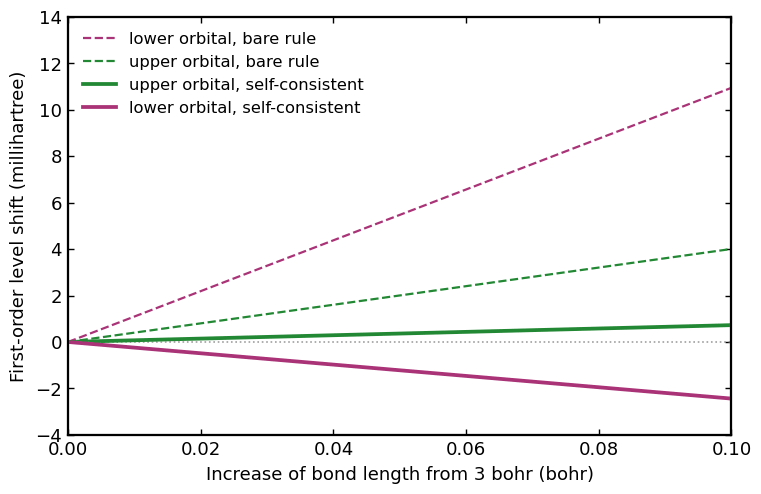

**Figure 1.** First-order shifts of the two doubly occupied Kohn–Sham levels of a one-dimensional model molecule (ion charges 3 and 1, four electrons, soft-Coulomb interactions, local exchange, no correlation) as the lighter ion moves outward. Dashed: expectation value of the change in the ionic potential alone. Solid: the same with the self-consistently induced Hartree and exchange potential included. All lines are tangents at a bond length of 3 bohr.

Stretching the bond moves the two occupied levels apart (solid lines, Fig. 1), whereas the bare rule brings them together, since the dashed magenta line climbs faster than the dashed green one. The vertical distance between the lines of one colour is the shift due to the induced potential. It is downward for both orbitals, and for the lower one it is large enough to reverse the sign.

The dashed lines, though wrong as level shifts, give the electronic force on the moving ion. The total energy $E$ is stationary with respect to the orbitals, so its derivative with bond length $R$ needs no density response:

$$\frac{dE}{dR}=2(s_1+s_2)+\frac{dE_{\rm ion}}{dR},$$

where $s_1$ and $s_2$ are the dashed slopes and $E_{\rm ion}$ is the ion–ion repulsion. Adding the two dashed heights at the right edge, doubling the sum and dividing by 0.1 bohr gives about 0.30 hartree/bohr, a pull towards the heavier ion. The repulsion contributes −0.285 hartree/bohr and cancels most of it. An error of 0.2 millihartree in each height changes the electronic term by up to 0.008 hartree/bohr, so the graph establishes that the net force is attractive but places its size only between about 0.006 and 0.022 hartree/bohr; the computed slope is 0.0144 hartree/bohr. The same construction on the solid lines gives the derivative of the eigenvalue sum, which has the opposite sign to the electronic term.